Oxidant filling lag when oxidation is restarted

An oxide that contains no dissolved oxidant must first fill before its buried interface can oxidise at the steady rate. For an oxide of thickness L, suddenly exposed to oxidant, this filling delays growth by

t_lag = (L²/6D) (3 + u)/(1 + u), with u = kL/D,

and the thickness lost to the delay is at most (3/16) L C*/N₁. Both results are derived below and then evaluated for an oxide on silicon that is switched from vacuum to O₂.

1. Premises and conventions

The coordinate z runs from the gas side of the oxide, z = 0, to the oxide/silicon interface, z = L. Fluxes count as positive towards the silicon. The symbols are:

C(z,t): number of dissolved oxidant molecules per volume of oxide
D: diffusion coefficient of the oxidant in the oxide
k: rate constant of the interface reaction, a velocity
C*: dissolved concentration in equilibrium with the gas
N₁: number of oxidant molecules consumed per volume of oxide formed

The premises are:

(a) The oxidant diffuses in one dimension with constant D > 0. It is neither trapped nor consumed inside the oxide.
(b) The oxide is free of oxidant at t = 0.
(c) Gas transfer is fast: for t > 0 the concentration at z = 0 equals C*.
(d) The interface reaction is of first order with constant k > 0. It consumes the flux F(t) = k C(L,t).
(e) Growth during the transient is neglected in the diffusion problem, so L is fixed there. Section 6 checks the consistency of this premise.
(f) The temperature is constant.

Subscripts z and t on C and w denote partial derivatives. The problem to solve is then

C_t = D C_zz for 0 < z < L (1)
C(z,0) = 0, C(0,t) = C*, −D C_z(L,t) = k C(L,t) (2)

The last condition says that the flux arriving by diffusion equals the flux consumed by the reaction. The growth rate is F(t)/N₁.

2. The steady state

In the steady state C_zz = 0, so the profile S(z) is a straight line. With S(0) = C*, write S = C* − bz. The interface condition gives

D b = k (C* − bL), hence b = kC*/(D + kL) = (C*/L) u/(1 + u).

Therefore

S(z) = C* [1 − (u/(1 + u)) z/L] (3)

and S(L) = C*/(1 + u). The steady flux and the steady growth rate are

F∞ = kC*/(1 + u), R = F∞/N₁ = kC*/[N₁(1 + u)]. (4)

3. The deficit and its decay

Let w = S − C be the amount by which the concentration falls short of the steady profile. Subtracting the equations for C from those for S gives

w_t = D w_zz, w(z,0) = S(z), w(0,t) = 0, D w_z(L,t) = −k w(L,t). (5)

Sign of the deficit. Suppose w became negative somewhere. By the maximum principle for the diffusion equation, its negative minimum up to that time would lie at t = 0 or on a boundary. It cannot lie at t = 0, where w = S > 0, nor at z = 0, where w = 0. At z = L a minimum requires w_z ≤ 0, while (5) with w < 0 gives w_z > 0. So w ≥ 0. The same argument applied to C, which starts at zero and equals C* at z = 0, gives C ≥ 0. Hence

0 ≤ w ≤ S and 0 ≤ F ≤ F∞. (6)

Decay of the deficit. Multiply the diffusion equation in (5) by w, integrate over the oxide, and integrate the right side by parts:

(1/2) d/dt ∫w² dz = D [w w_z] − D ∫w_z² dz = −k w(L,t)² − D ∫w_z² dz. (7)

All integrals over z run from 0 to L, and the bracket is the value at L minus the value at 0. Since w(0,t) = 0, the Cauchy–Schwarz inequality gives

w(z,t)² = (∫ from 0 to z of w_z dz′)² ≤ z ∫w_z² dz.

Integrating this over z gives ∫w² dz ≤ (L²/2) ∫w_z² dz. Insert it in (7) and drop the term −k w(L,t)², which is not positive:

d/dt ∫w² dz ≤ −(4D/L²) ∫w² dz.

Because S ≤ C*, the initial value of ∫w² dz is at most C*²L. It follows that

∫w² dz ≤ C*² L exp(−4Dt/L²). (8)

4. The lag from a first moment

Write the thickness grown since t = 0 as

h(t) = (1/N₁) ∫ from 0 to t of F dt′ = R {t − ∫ from 0 to t of [1 − F/F∞] dt′}. (9)

If the integral in braces tends to a finite limit, h(t) approaches the straight line R(t − t_lag), where

t_lag = ∫ from 0 to ∞ of [1 − F(t)/F∞] dt. (10)

This defines the lag: it is the time at which the late straight line, traced back, meets h = 0.

The integrand follows from the deficit at the interface. Since F∞ − F = k w(L,t), equation (4) gives

1 − F/F∞ = (1 + u) w(L,t)/C*. (11)

The time integral of w(L,t) can be found without solving for w(z,t). Define the first moment M(t) = ∫ z w dz. Multiply the diffusion equation in (5) by z and integrate by parts:

dM/dt = D ∫ z w_zz dz = D [z w_z − w].

At z = 0 the bracket vanishes. At z = L it equals L w_z(L,t) − w(L,t), and the interface condition replaces D w_z by −k w:

dM/dt = −(kL + D) w(L,t) = −D(1 + u) w(L,t). (12)

The factor z was chosen because its second derivative vanishes, so no integral over the interior remains. Combining (11) and (12),

1 − F/F∞ = −(1/(D C*)) dM/dt. (13)

By the Cauchy–Schwarz inequality and (8),

M(t) ≤ (∫z² dz)^(1/2) (∫w² dz)^(1/2) ≤ (C*L²/√3) exp(−2Dt/L²), (14)

so M tends to zero. Integrating (13) over all times gives

t_lag = M(0)/(D C*) = (1/(D C*)) ∫ z S dz. (15)

With the steady profile (3),

∫ z S dz = C*L² [1/2 − u/(3(1 + u))]
= C*L² [3(1 + u) − 2u]/[6(1 + u)]
= C*L² (3 + u)/[6(1 + u)].

The lag is therefore

t_lag = (L²/6D) (3 + u)/(1 + u). (16)

Since (3 + u)/(1 + u) = 1 + 2/(1 + u), the lag falls steadily as u rises. It tends to L²/2D for u → 0, the limit of a slow reaction, and to L²/6D for u → ∞, the limit of a fast reaction.

Integrating (13) from t to infinity also gives the part of the lag that is still to be accumulated at time t:

r(t) = M(t)/(D C*) ≤ (L²/(√3 D)) exp(−2Dt/L²), (17)
h(t) = R [t − t_lag + r(t)]. (18)

5. An independent check by Laplace transform

Let C̄(z) be the integral of C exp(−pt) over t from 0 to ∞, with p > 0, and set q = L (p/D)^(1/2). Because C starts at zero, (1) becomes p C̄ = D C̄_zz. The function

g(z) = cosh[q(1 − z/L)] + (u/q) sinh[q(1 − z/L)]

solves this equation. It has g(L) = 1 and −L g_z(L) = u, so it meets the interface condition. The surface value C̄(0) = C*/p then fixes C̄(z) = (C*/p) g(z)/G, with

G = g(0) = cosh q + (u/q) sinh q.

The transform of F/F∞ is k C̄(L)/F∞ = (1 + u)/(pG), so the transform of 1 − F/F∞ is

(1/p) [1 − (1 + u)/G] = (L²/(D q²)) (G − 1 − u)/G.

The function 1 − F/F∞ is not negative, so as p → 0 its transform tends to its time integral, which is t_lag. For small q,

G = 1 + u + q² (1/2 + u/6) + terms of order q⁴.

The limit is (L²/D)(1/2 + u/6)/(1 + u), in agreement with (16).

6. The lost thickness and its upper bound

An oxide that started with the steady profile would grow by Rt. According to (18), the initially empty oxide finally lags behind this by

Δ = R t_lag.

Insert (4) and (16), and use k = uD/L:

Δ = (uD C*/[L N₁(1 + u)]) × (L²/6D) (3 + u)/(1 + u)
= L (C*/N₁) u(3 + u)/[6(1 + u)²]. (19)

To find the largest value over all u, subtract the fraction from 3/16:

3/16 − u(3 + u)/[6(1 + u)²]
= [9(1 + u)² − 8u(3 + u)]/[48(1 + u)²]
= (u² − 6u + 9)/[48(1 + u)²]
= (u − 3)²/[48(1 + u)²].

This is never negative and vanishes at u = 3. Hence

Δ ≤ (3/16) L C*/N₁, with equality at u = 3. (20)

For u → ∞ the loss tends to (1/6) L C*/N₁, which lies below the maximum. For u → 0 it tends to zero: the lag stays finite, but the growth rate that it delays vanishes.

The reaction parameter u = kL/D is varied on a logarithmic axis, and the lost thickness Δ is plotted in units of L C*/N₁, which leaves no other parameter to fix. The loss rises from near zero, touches the bound 3/16 at u = 3, and then falls towards the fast-reaction limit 1/6.

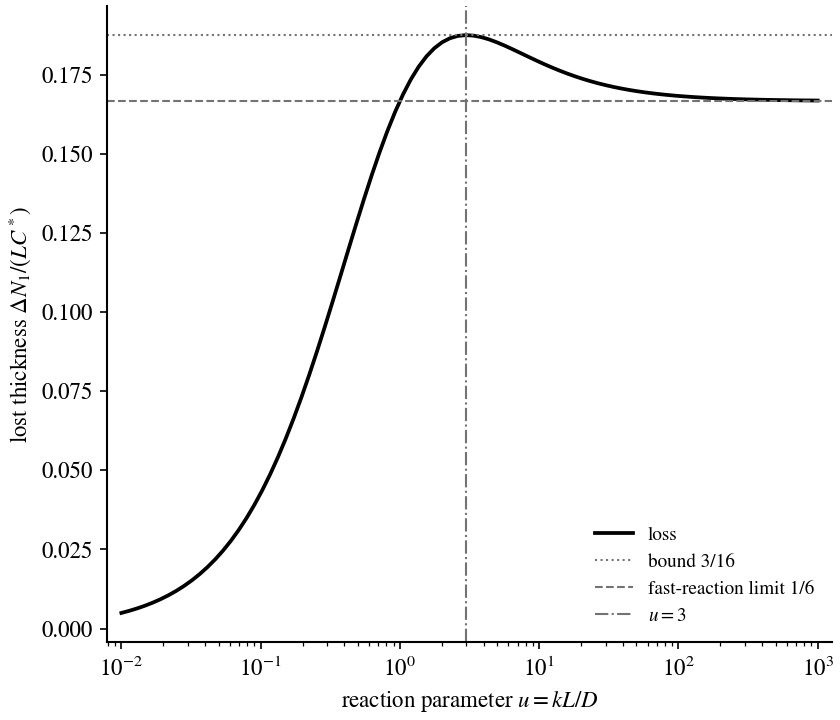

Consistency of the fixed thickness. By (6), h(t) ≤ Rt. With R = (D/L)(C*/N₁) u/(1 + u), this gives

h(t)/L ≤ (C*/N₁) Dt/L². (21)

When C*/N₁ ≪ 1, the calculated growth over a few times L²/D is thus a small fraction of L, as premise (e) requires.

7. Where the oxidant goes

The lost thickness does not measure the oxidant stored in the film. The steady film holds, per area,

∫ S dz = C*L (2 + u)/[2(1 + u)]. (22)

Let F_in(t) be the flux entering at z = 0. Conservation of oxidant requires the time integral of F_in − F to equal this inventory. The time integral of F∞ − F is F∞ t_lag = N₁Δ. Subtracting it from the inventory leaves the time integral of F_in − F∞, the extra amount drawn from the gas:

C*L (2 + u)/[2(1 + u)] − C*L u(3 + u)/[6(1 + u)²] = C*L (3 + 3u + u²)/[3(1 + u)²]. (23)

The inventory is thus supplied in two parts: an extra inflow at the surface, given by (23), and a reduced consumption at the interface, N₁Δ. Only the second part costs oxide thickness.

8. Use in the linear-parabolic law

Define A = 2D/k and B = 2DC*/N₁. For a thickness x the steady growth rate (4) becomes

dx/dt = B/(A + 2x), (24)

and u = 2L/A. Eliminating D and k from (16) gives

t_lag = (L² C*/(B N₁)) (A + 2L/3)/(A + 2L). (25)

Now let the profile follow its steady form for the current thickness from some time t₁ onwards. At t₁ the thickness is L + δ with δ = h(t₁). Integrating (24) from t₁ to t gives

x² + Ax = (L + δ)² + A(L + δ) + B(t − t₁)
= L² + AL + (A + 2L)δ + δ² + B(t − t₁).

By (18) and R = B/(A + 2L), the term (A + 2L)δ equals B[t₁ − t_lag + r(t₁)]. Therefore

x² + Ax = L² + AL + B [t − t_lag + r(t₁) + δ²/B]. (26)

When r(t₁) and δ²/B are both small compared with t_lag, the restart is described by the ordinary linear-parabolic law with t replaced by t − t_lag.

9. Numerical illustration: from vacuum to O₂

An oxide of thickness L = 2000 nm on silicon is held in vacuum at 1200 °C until it is free of oxidant. O₂ is then admitted at the same temperature. The model uses these assumed parameters:

D = 3 × 10⁻⁸ cm²/s
k = 0.015 cm/s
C* = 5 × 10¹⁶ cm⁻³
N₁ = 2 × 10²² cm⁻³

The temperature enters through these values, so the results below belong to the model.

Step 1, the reaction parameter: u = kL/D = 100.

Step 2, the lag from (16): L²/6D = 0.222 s, and (3 + u)/(1 + u) = 1.020. Their product is t_lag = 0.227 s.

Step 3, the steady growth rate from (4): R = 0.00371 nm/s.

Step 4, the lost thickness: Δ = R t_lag = 8.41 × 10⁻⁴ nm. The bound (20) is 9.37 × 10⁻⁴ nm, and the loss lies below it.

Step 5, the premises. Choose t₁ so that the bound (17) on r(t₁) equals a fraction 0.01 of t_lag:

t₁ = (L²/2D) ln[L²/(√3 D × 0.01 × t_lag)] = 3.89 s.

Up to then the oxide grows by at most R t₁ = 0.0144 nm, a fraction 7.21 × 10⁻⁶ of its thickness. This small fraction is consistent with a fixed L. The term δ²/B in (26) is at most 1.39 × 10⁻⁵ s, which is also below the fraction 0.01 of t_lag.

In this model, the restarted oxidation therefore follows the linear-parabolic law with its clock set back by 0.227 s, at a cost of 8.41 × 10⁻⁴ nm of oxide.